## Reading an acceleration law from ramped breakdown

A flash tunnel oxide is ramped to breakdown at three constant voltage rates. The readings below are made for this exercise and rounded as data are. Each $V_i$ is the median oxide voltage at breakdown, after subtraction of the voltage drops in the electrodes.

| Reading | Ramp rate $r_i$ (V/ms) | Breakdown voltage $V_i$ (V) | Ramp duration $V_i/r_i$ (ms) |
|---|---:|---:|---:|
| 1 | 0.1 | 10.04 | 100 |
| 2 | 1 | 11.20 | 11.2 |
| 3 | 10 | 12.66 | 1.27 |

The standard error of each median is $\sigma=$ 0.02 V, rounding included, and the three errors are independent. The ramp rates are taken as free of error. The oxide thickness is $d=$ 8.0 nm with a standard error $\sigma_d=$ 0.1 nm, independent of the voltage errors.

**Problem.** Decide whether the E model or the 1/E model describes the readings, infer its parameters, and carry the data errors through to the parameters and to the lifetime at a constant 8 V.

### Damage during a ramp

Let $t_{\rm bd}(E)$ be the median time to breakdown at constant field $E$. Two premises connect it to a ramp: damage accumulates linearly at the rate $1/t_{\rm bd}(E)$, and each device's lifetime is a field-independent multiple of the median. The median device then fails when its accumulated damage reaches 1. For $E=Rt$, starting at zero field,

$$
\int_0^{E_{\rm bd}}\frac{dE}{R\,t_{\rm bd}(E)}=1 .
$$

**E model.** With $t_{\rm bd}=\tau_0e^{-\gamma E}$ the integral gives

$$
\frac{e^{\gamma E_{\rm bd}}-1}{\gamma R\tau_0}=1,
\qquad
E_{\rm bd}=\frac1\gamma\ln(1+\gamma R\tau_0).
$$

The term 1 in the logarithm comes from the lower limit of the integral. For $\gamma R\tau_0\gg1$ it drops out:

$$
E_{\rm bd}\simeq\frac1\gamma\ln(\gamma R\tau_0),
\qquad
\frac{dE_{\rm bd}}{d\ln R}\simeq\frac1\gamma .
$$

The breakdown field is then a straight line in $\ln R$.

**1/E model.** With $t_{\rm bd}=\tau_1e^{G/E}$ the condition is

$$
\int_0^{E_{\rm bd}}e^{-G/E}\,dE=R\tau_1 .
$$

Differentiation with respect to $\ln R$ gives

$$
\frac{dE_{\rm bd}}{d\ln R}=e^{G/E_{\rm bd}}\int_0^{E_{\rm bd}}e^{-G/E}\,dE .
$$

To evaluate the integral, use

$$
\frac{d}{dE}\left(\frac{E^2}{G}e^{-G/E}\right)=\left(1+\frac{2E}{G}\right)e^{-G/E}.
$$

Integrate from 0 to $E_{\rm bd}$. On this interval the bracket on the right lies between 1 and $1+2E_{\rm bd}/G$, so

$$
\frac{E_{\rm bd}^2/G}{1+2E_{\rm bd}/G}<\frac{dE_{\rm bd}}{d\ln R}<\frac{E_{\rm bd}^2}{G}.
$$

Both bounds share the leading term for $E_{\rm bd}/G\ll1$, hence

$$
\frac{dE_{\rm bd}}{d\ln R}=\frac{E_{\rm bd}^2}{G}\left[1+O\!\left(\frac{E_{\rm bd}}{G}\right)\right].
$$

Write $S$ for the slope as a function of $E_{\rm bd}$. Its derivative is $dS/dE_{\rm bd}=1-GS/E_{\rm bd}^2$, which is positive by the upper bound. The slope therefore grows along the curve, and a plot against $\ln R$ bends upward.

For a uniform field, $V=Ed$ and $r=Rd$. Setting $g=\gamma/d$ and $B=Gd$ turns every relation above into one for voltages, with $(E,R,\gamma,G)$ replaced by $(V,r,g,B)$.

### Testing the E model

The two outer readings fix $g$ through

$$
\frac{e^{gV_3}-1}{e^{gV_1}-1}=\frac{r_3}{r_1}.
$$

The logarithmic derivative of the left side with respect to $g$ is $h(V_3)-h(V_1)$, where $h(V)=V/(1-e^{-gV})$ increases with $V$. The left side thus rises from $V_3/V_1$ at $g\to0$ without bound, and there is one positive root, $g=$ 1.76 V$^{-1}$.

The middle reading has been held back as a test. The E model through the outer readings predicts 11.350 V for it. Since $r_2=\sqrt{r_1r_3}$, the straight-line form predicts $(V_1+V_3)/2$, and the two predictions differ by less than $\sigma/100$. The term 1 in the logarithm therefore cannot supply the observed bend.

The residual, reading minus prediction, is −0.150 V. Its standard error follows from the coefficients $1,-\tfrac12,-\tfrac12$ of the three readings:

$$
\sigma_{\rm E}=\sigma\sqrt{1+\tfrac14+\tfrac14}=\sigma\sqrt{\tfrac32}.
$$

This is 0.0245 V. The residual is 6.12 standard errors below zero, and the E model is rejected at a threshold of five standard errors.

### Inferring the 1/E parameters

Define

$$
J(V,B)=\int_0^V e^{-B/u}\,du .
$$

The substitution $u=V/t$ gives

$$
J=V\left[e^{-z}-zE_1(z)\right],\qquad z=\frac BV,\qquad
E_1(z)=\int_1^\infty\frac{e^{-zt}}t\,dt .
$$

Breakdown occurs at $J(V_i,B)=r_i\tau_1$. Dividing the conditions for the outer readings removes $\tau_1$:

$$
\frac{J(V_3,B)}{J(V_1,B)}=\frac{r_3}{r_1}.
$$

A search interval follows from the mean slope $\bar s=(V_3-V_1)/\ln(r_3/r_1)=$ 0.569 V. By the mean value theorem the curve has this slope at some $V_*$ between $V_1$ and $V_3$. The slope bounds then give $V_*^2/\bar s-2V_*<B<V_*^2/\bar s$. Both outer expressions increase with $V_*$ for $V_*>\bar s$, so

$$
\frac{V_1^2}{\bar s}-2V_1<B<\frac{V_3^2}{\bar s}.
$$

The interval runs from 157 V to 282 V. The root in it is $B=$ 202 V, and $\tau_1=J(V_1,B)/r_1=$ 8.37 × 10⁻¹² s.

The leading-order formula, used with $\bar s$ at the middle reading, gives $V_2^2/\bar s=$ 220 V. This exceeds the root by 18.5 V. The full integral is therefore used for the parameters.

With these parameters the predicted middle reading is 11.206 V, and the residual is −0.0057 V. Its significance requires the error analysis.

The E model and the 1/E model are compared with the three readings in a plot of breakdown voltage against ramp rate, with the parameters of each model held at the values set by the outer readings ($g=$ 1.76 V$^{-1}$ and $B=$ 202 V). Both curves pass through the outer readings, but the straight line of the E model runs above the middle one, while the upward-bending 1/E curve passes close to it.

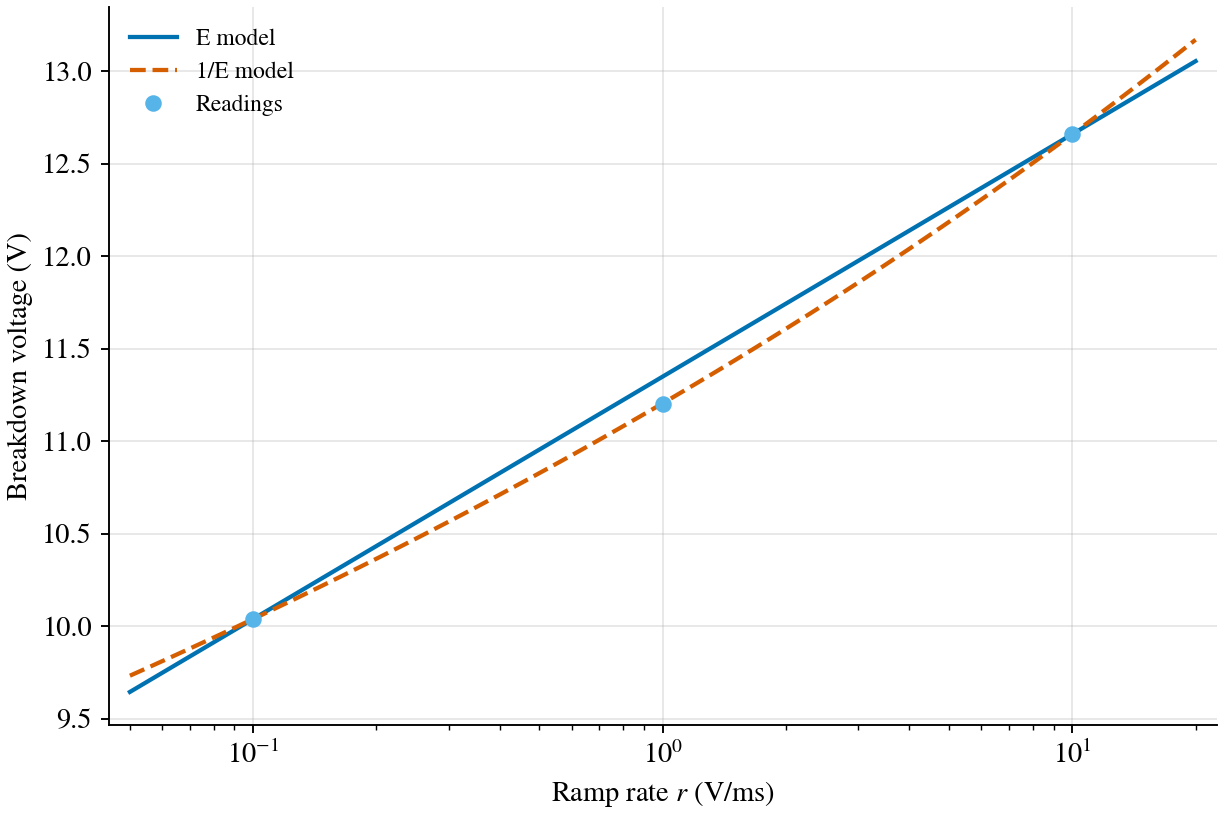

### How the data errors carry through

Let $s_i$ be the slope $dV/d\ln r$ at $V_i$, and let $m_i$ be the mean of $1/u$ with weight $e^{-B/u}$ on $0<u<V_i$:

$$
s_i=e^{B/V_i}J(V_i,B),\qquad m_i=\frac{E_1(B/V_i)}{J(V_i,B)} .
$$

Then $\partial\ln J/\partial V=1/s$ and $\partial\ln J/\partial B=-m$. Extending the interval upward adds smaller values of $1/u$, so $m_1>m_3$. It follows that $J(V_3,B)/J(V_1,B)$ increases with $B$, and the root is unique.

Small errors $\delta V_1$ and $\delta V_3$ leave the rate ratio unchanged:

$$
\frac{\delta V_3}{s_3}-\frac{\delta V_1}{s_1}+(m_1-m_3)\,\delta B=0 .
$$

Solving for $\delta B$, and inserting it in $\delta\ln\tau_1=\delta V_1/s_1-m_1\delta B$, gives

$$
\delta B=\frac{\delta V_1/s_1-\delta V_3/s_3}{m_1-m_3},
\qquad
\delta\ln\tau_1=\frac{-m_3\,\delta V_1/s_1+m_1\,\delta V_3/s_3}{m_1-m_3}.
$$

For independent errors the variances add:

$$
\sigma_B=\frac{\sigma}{m_1-m_3}\sqrt{\frac1{s_1^2}+\frac1{s_3^2}},
\qquad
\sigma_{\ln\tau_1}=\frac{\sigma}{m_1-m_3}\sqrt{\frac{m_3^2}{s_1^2}+\frac{m_1^2}{s_3^2}} .
$$

The covariance is

$$
\operatorname{cov}(B,\ln\tau_1)=-\frac{\sigma^2}{(m_1-m_3)^2}\left(\frac{m_3}{s_1^2}+\frac{m_1}{s_3^2}\right).
$$

The thickness enters through $G=B/d$, so $(\sigma_G/G)^2=(\sigma_B/B)^2+(\sigma_d/d)^2$. The results are:

| Quantity | Inferred value | Standard error |
|---|---:|---:|
| $B$ (V) | 202 | 2.5 |
| $G$ (V/nm) | 25.2 | 0.45 |
| $\ln(\tau_1/1\,\mathrm{s})$ | −25.51 | 0.23 |

The correlation coefficient of $B$ and $\ln\tau_1$ is −0.995. One standard error in $\ln\tau_1$ multiplies or divides $\tau_1$ by 1.25.

For the held-back reading, let $s_2$ and $m_2$ be evaluated at the predicted voltage $V_{2,\rm p}$. Its error is $\delta V_{2,\rm p}=s_2(\delta\ln\tau_1+m_2\delta B)=a_1\delta V_1+a_3\delta V_3$, with

$$
a_1=\frac{s_2}{s_1}\frac{m_2-m_3}{m_1-m_3},\qquad
a_3=\frac{s_2}{s_3}\frac{m_1-m_2}{m_1-m_3}.
$$

The residual has standard error $\sigma\sqrt{1+a_1^2+a_3^2}=$ 0.0248 V. The observed residual is smaller in magnitude than this, so the 1/E model is consistent with all three readings.

### Lifetime at constant voltage

Suppose the inferred law also holds at the constant voltage $V_0=$ 8 V. The median lifetime is then $t_0=\tau_1e^{B/V_0}=$ 0.770 s. Its logarithm has the error $\delta\ln\tau_1+\delta B/V_0$, which gives

$$
\sigma_{\ln t_0}=\frac{\sigma}{m_1-m_3}
\sqrt{\frac{(1/V_0-m_3)^2}{s_1^2}+\frac{(m_1-1/V_0)^2}{s_3^2}} .
$$

The value is 0.093. Adding the separate variances of $\ln\tau_1$ and $B/V_0$ without their covariance would give 0.39. The negative covariance makes the lifetime better determined than that sum suggests.

The rejected E model, fitted to the same outer readings, has $\tau_0=(e^{gV_1}-1)/(gr_1)$ and projects $\tau_0e^{-gV_0}=$ 0.205 s. The 1/E lifetime is longer by a factor of 3.75. The logarithm of this factor, 1.32, exceeds $\sigma_{\ln t_0}$: for these readings the choice of law shifts the projection by more than the standard error carried over from the voltages.